# Dynamic localisation of an arbitrary band

**Conventions.** One electron moves on an infinite chain with one orbital per site and sites at $x_j=ja$. The amplitude on site $j$ is $c_j$. A uniform electric field $\mathcal E(t)$ along $x$ exerts the force $f(t)=-e\mathcal E(t)$, with $e>0$. The position operator is diagonal in the site basis, and no other band is included:

$$i\hbar\dot c_j=\sum_p\varepsilon_p c_{j+p}-f(t)\,a\,j\,c_j,\qquad \varepsilon_{-p}=\varepsilon_p^*,\qquad \sum_p|\varepsilon_p|<\infty .$$

Without the force, $c_j=e^{ikja}$ gives the band $E(k)=\sum_p\varepsilon_p e^{ipka}$. The force is piecewise continuous with one-sided limits, has period $T$ and has zero mean. Angle brackets denote the average over one period. Dynamic localisation means that every initial state returns after each period, up to a common phase.

## Problem 1: Bloch states under the force

Find the solution that starts as $c_j(0)=e^{ikja}$.

**Solution.** Define the dimensionless impulse

$$g(t)=\frac a\hbar\int_0^t f(t')\,dt'$$

and try

$$c_j(t)=e^{i[ka+g(t)]j}\exp\!\left[-\frac i\hbar\int_0^tE\!\left(k+\frac{g(t')}{a}\right)dt'\right].$$

The time derivative gives $i\hbar\dot c_j=[-\hbar\dot g\,j+E(k+g/a)]\,c_j$. The hopping sum gives $E(k+g/a)\,c_j$. The two sides agree because $\hbar\dot g=af$. The wave number therefore moves as $k+g(t)/a$.

## Problem 2: Quasi-energy and return

Find the phase gained in one period, and the condition for dynamic localisation.

**Solution.** Zero mean force gives $g(T)=g(0)=0$. The Bloch state returns with the factor $e^{-i\epsilon(k)T/\hbar}$, where

$$\epsilon(k)=\left\langle E(k+g/a)\right\rangle=\sum_p\varepsilon_p\,\chi_p\,e^{ipka},\qquad \chi_p=\langle e^{ipg}\rangle .$$

This is the quasi-energy, defined modulo $2\pi\hbar/T$.

Any initial state is a superposition of Bloch states. All states return with a common phase if and only if $e^{-i\epsilon(k)T/\hbar}$ is independent of $k$. Since $\epsilon(k)$ is continuous, it must then be constant itself. Hence

$$\text{dynamic localisation}\iff \varepsilon_p\chi_p=0\ \text{ for all } p\neq0 .$$

The term $p=0$ shifts the energy and does not matter.

## Problem 3: One force for every band

Which forces localise every band, whatever its $\varepsilon_p$?

**Solution.** Each $\varepsilon_p$ may be nonzero, so $\chi_p=0$ is needed for all $p\ne0$. Let $\theta=g\bmod 2\pi$, and let $\mu$ be the distribution of $\theta$ over one period: $\mu(A)$ is the share of the period that $\theta$ spends in the set $A$. Then

$$\chi_p=\int e^{ip\theta}\,d\mu(\theta).$$

If $\mu$ is uniform, all $\chi_p$ with $p\neq0$ vanish. Conversely, if they all vanish, $\mu$ gives every trigonometric polynomial the same mean as the uniform distribution does. By Weierstrass's theorem these polynomials approximate every continuous function on the circle uniformly, so $\mu$ is uniform. Thus

$$\text{every band is localised}\iff g\bmod2\pi\ \text{is uniformly distributed over a period.}$$

In other words, each Bloch state spends equal times in equal parts of the Brillouin zone.

## Problem 4: The force must jump

Show that a force that localises every band jumps at each sign change.

**Solution.** Suppose $|f|\le f_1$ during an interval of duration $\tau$. In that interval $\theta$ stays within an arc of length at most $af_1\tau/\hbar$. A uniform distribution assigns this arc a share of at most $af_1\tau/(2\pi\hbar)$, but the share is at least $\tau/T$. Therefore

$$f_1\ge f_{\min}=\frac{2\pi\hbar}{aT}.$$

If a one-sided limit of $|f|$ were below $f_{\min}$, a short interval beside that instant would violate this inequality. So $|f|\ge f_{\min}$ in every one-sided limit. At a sign change the force must leap from one side of the gap $(-f_{\min},f_{\min})$ to the other, a jump of at least $2f_{\min}$.

A nonzero force with zero mean changes sign, and $f=0$ throughout violates the bound. Hence no continuous zero-mean force localises every band. For a band with finitely many harmonics, Problem 2 demands fewer conditions, and this argument does not exclude a continuous force.

## Problem 5: The square wave

Let $f=+F_0$ for $0<t<T/2$ and $f=-F_0$ for $T/2<t<T$, with $F_0>0$. Find the amplitudes that localise every band.

**Solution.** The impulse rises linearly from 0 to

$$G=\frac{F_0aT}{2\hbar}$$

and falls linearly back to 0. Both halves contribute equally to the average:

$$\chi_p=\frac1G\int_0^Ge^{ipg}\,dg=e^{ipG/2}\,\frac{\sin(pG/2)}{pG/2}.$$

The condition $\chi_1=0$ requires $G=2\pi n$ with $n=1,2,\dots$ Then $\sin(pG/2)=\sin(\pi pn)=0$ for every integer $p$, so all other conditions hold too:

$$\boxed{\frac{F_0aT}{2\hbar}=2\pi n,\qquad F_0=\frac{4\pi\hbar n}{aT}=2n\,f_{\min}}$$

In each half-period the wave number crosses $n$ full Brillouin zones at constant speed, which makes the distribution uniform.

## Problem 6: Zigzag chain of quantum dots

A model zigzag row of identical quantum dots in a semiconductor layer has one level per dot. Dot $j$ sits at $x_j=ja$, alternately on the upper and lower row. The assumed parameters are the projected spacing $a=30$ nm, the first hopping $J_1=1.0$ meV (between rows) and the second hopping $J_2=0.8$ meV (within a row). The field points along $x$ and has period $T=2$ ps.

(a) Find the undriven band and its width.
(b) Find the smallest square-wave field that localises the electron.
(c) Compare with a sinusoidal force tuned to cancel the first hopping.

**Solution (a).** The field has no component across the rows, so the potential energy is $-fja$ on both. The hoppings depend on $|j-j'|$ alone, and the dot levels are set to zero. The chain therefore obeys the opening equation with $\varepsilon_{\pm1}=-J_1$ and $\varepsilon_{\pm2}=-J_2$:

$$E(k)=-2J_1\cos ka-2J_2\cos2ka .$$

Here $k$ belongs to the step by $a$ combined with the exchange of rows. With $c=\cos ka$,

$$E=-2J_1c-4J_2c^2+2J_2 .$$

This is a downward parabola in $c$. Its minimum on $-1\le c\le1$ is at $c=1$. Since $J_1<4J_2$, its maximum is at $c=-J_1/(4J_2)$. The width is

$$W=2J_1+4J_2+\frac{J_1^2}{4J_2}=5.51\ \text{meV}.$$

**Solution (b).** Both $\chi_1$ and $\chi_2$ must vanish. For the square wave, $\chi_1=0$ already fixes $G=2\pi n$, and $\chi_2=0$ follows. The smallest amplitude has $n=1$:

$$\frac{F_0}{e}=\frac{4\pi\hbar}{eaT}=1.38\ \text{kV/cm}.$$

The quasi-energy is flat, and every state returns after each period. The hoppings do not enter this field.

**Solution (c).** For $f=f_s\cos(2\pi t/T)$ the impulse is $g=K\sin(2\pi t/T)$ with $K=f_saT/(2\pi\hbar)$. The average is a Bessel function, $\chi_p=J_0(pK)$. The first zero of $J_0$ lies at $K=2.405$, which removes the first hopping. The second survives:

$$\epsilon(k)=-2J_2\chi_2\cos2ka,\qquad W_s=4J_2|\chi_2| .$$

| Drive | Field amplitude (kV/cm) | $\chi_1$ | $\chi_2$ | Quasi-energy width (meV) |
|---|---|---|---|---|
| none | 0 | 1 | 1 | 5.51 |
| sine | 1.66 | 0 | −0.238 | 0.760 |
| square, $n=1$ | 1.38 | 0 | 0 | 0 |

The residual width lets the electron spread. Starting on dot 0, the amplitude after $N$ periods is

$$c_j(NT)=\frac a{2\pi}\int_{-\pi/a}^{\pi/a}e^{ikja}e^{-i\epsilon(k)NT/\hbar}\,dk .$$

Parseval's theorem turns the mean of $x^2$ into the zone average of $(\epsilon'NT/\hbar)^2$. With $\epsilon'=4aJ_2\chi_2\sin2ka$ this gives

$$x_{\rm rms}=2\sqrt{2}\,a\,\frac{J_2|\chi_2|\,NT}{\hbar}.$$

After $N=10$ periods the sine drive leaves $x_{\rm rms}=490$ nm, or 16.3 projected spacings. Under the square wave the electron is back on dot 0, so $x_{\rm rms}=0$.

The quasi-energy width under the square wave falls to zero at 1.38 kV/cm and again at twice that field, whereas under the sine drive it stays above zero throughout the plotted range. Both widths are plotted against the field amplitude for the zigzag chain, with $a=30$ nm, $J_1=1.0$ meV, $J_2=0.8$ meV and $T=2$ ps held fixed. The vertical lines mark the two driven cases of the table.

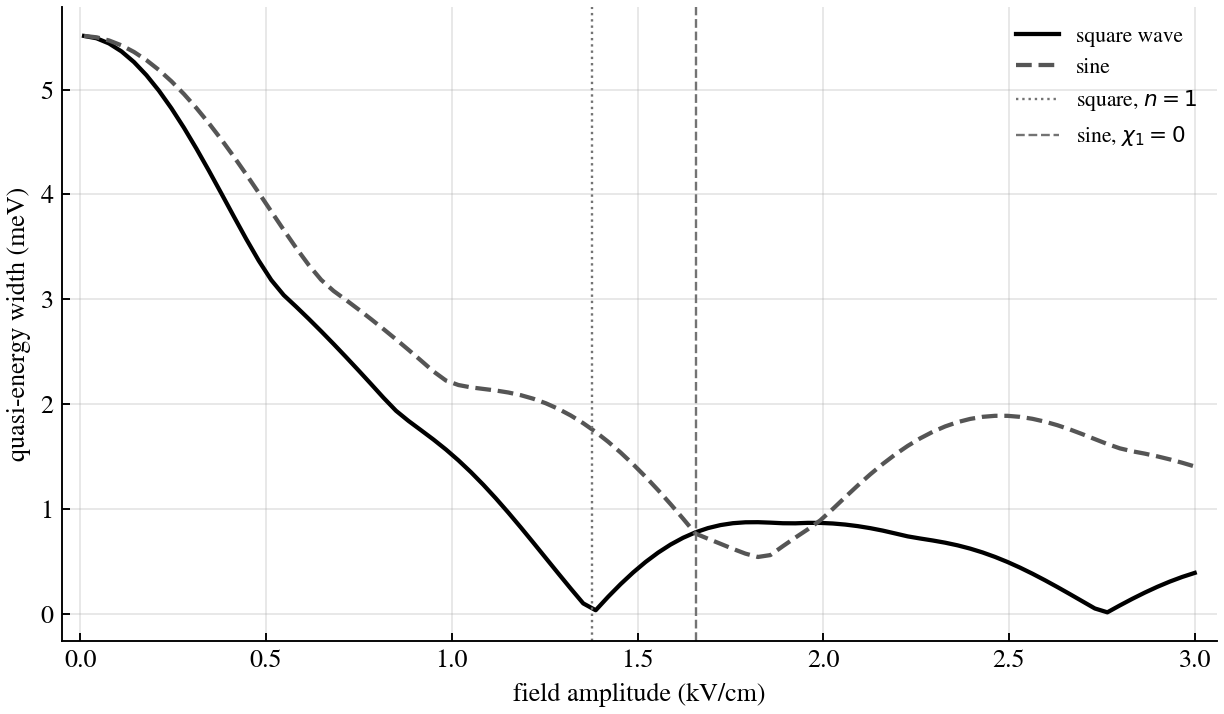

